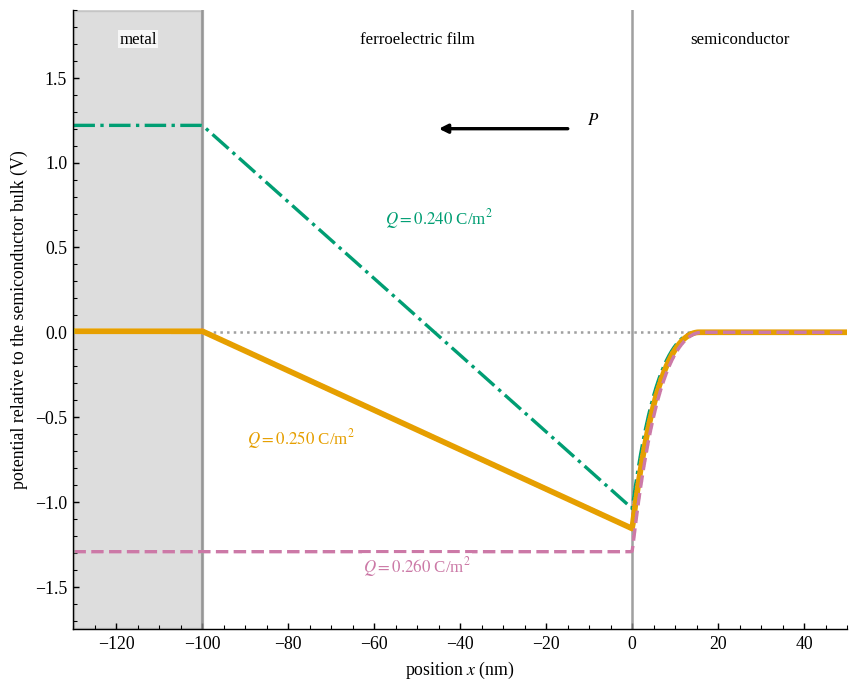

**Short-circuit condition.** When a ferroelectric film lies between a metal and a semiconductor, joining the two outer materials by a wire fixes how much charge the semiconductor supplies. In the example, the film's polarization $P = 0.26\ \mathrm{C/m^2}$ points towards the metal and leaves negative bound charge at the semiconductor interface. Electrons in the n-type semiconductor retreat from it, uncovering positive donor ions with total charge $Q$ per area. The curves show the calculated potential for three trial values of $Q$. The model assumes a sharply bounded electron-free layer, an ideal metal and no built-in voltage; its material constants are rough values for barium titanate on heavily doped strontium titanate.

With no built-in voltage, a short circuit requires the two outer plateaus to lie at the same height. The right-hand plateau is fixed at zero, so the test is made in the grey region. There the teal and pink lines lie on opposite sides of zero, and each would need a battery to maintain it. Only the orange line returns to the level from which it started.

There is exactly one such balance between $Q = 0$ and $Q = P$. Raising $Q$ deepens the dip at the interface and also flattens the slope in the film. Both changes lower the metal's potential, so it passes through zero only once. The corners at $x = 0$ lie close together compared with the metal plateaus: most of the shift comes from the film, whose voltage falls linearly to zero as $Q$ rises to $P$. Between the teal and pink cases, the metal's potential therefore falls almost linearly too. Since their plateaus are almost equally far from zero, the balancing charge must lie nearly midway between their two values of $Q$.

The balanced state still has a field in the film. The orange line falls from left to right, so the field points to the right, against the arrow marked $P$. This is a *depolarizing field*. Its strength $E_\mathrm{f}$ is the depth of the orange corner divided by the film thickness, 100 nm, and it measures the charge that the semiconductor has failed to supply:

$$P - Q = \varepsilon_\mathrm{f} E_\mathrm{f}.$$

Here $\varepsilon_\mathrm{f} = 8.85\times10^{-10}\ \mathrm{F/m}$ is the film's permittivity for small changes about its polarized state. The depth read from the graph gives a shortfall of about $0.010\ \mathrm{C/m^2}$, in agreement with the orange label. Only about 4% of the polarization charge is left uncompensated, yet this is enough to produce a voltage across the film that balances the whole rise in the semiconductor.

In a thicker film, the same voltage would be spread over a greater distance. The slope would be gentler and the shortfall smaller, so $Q$ would approach $P$.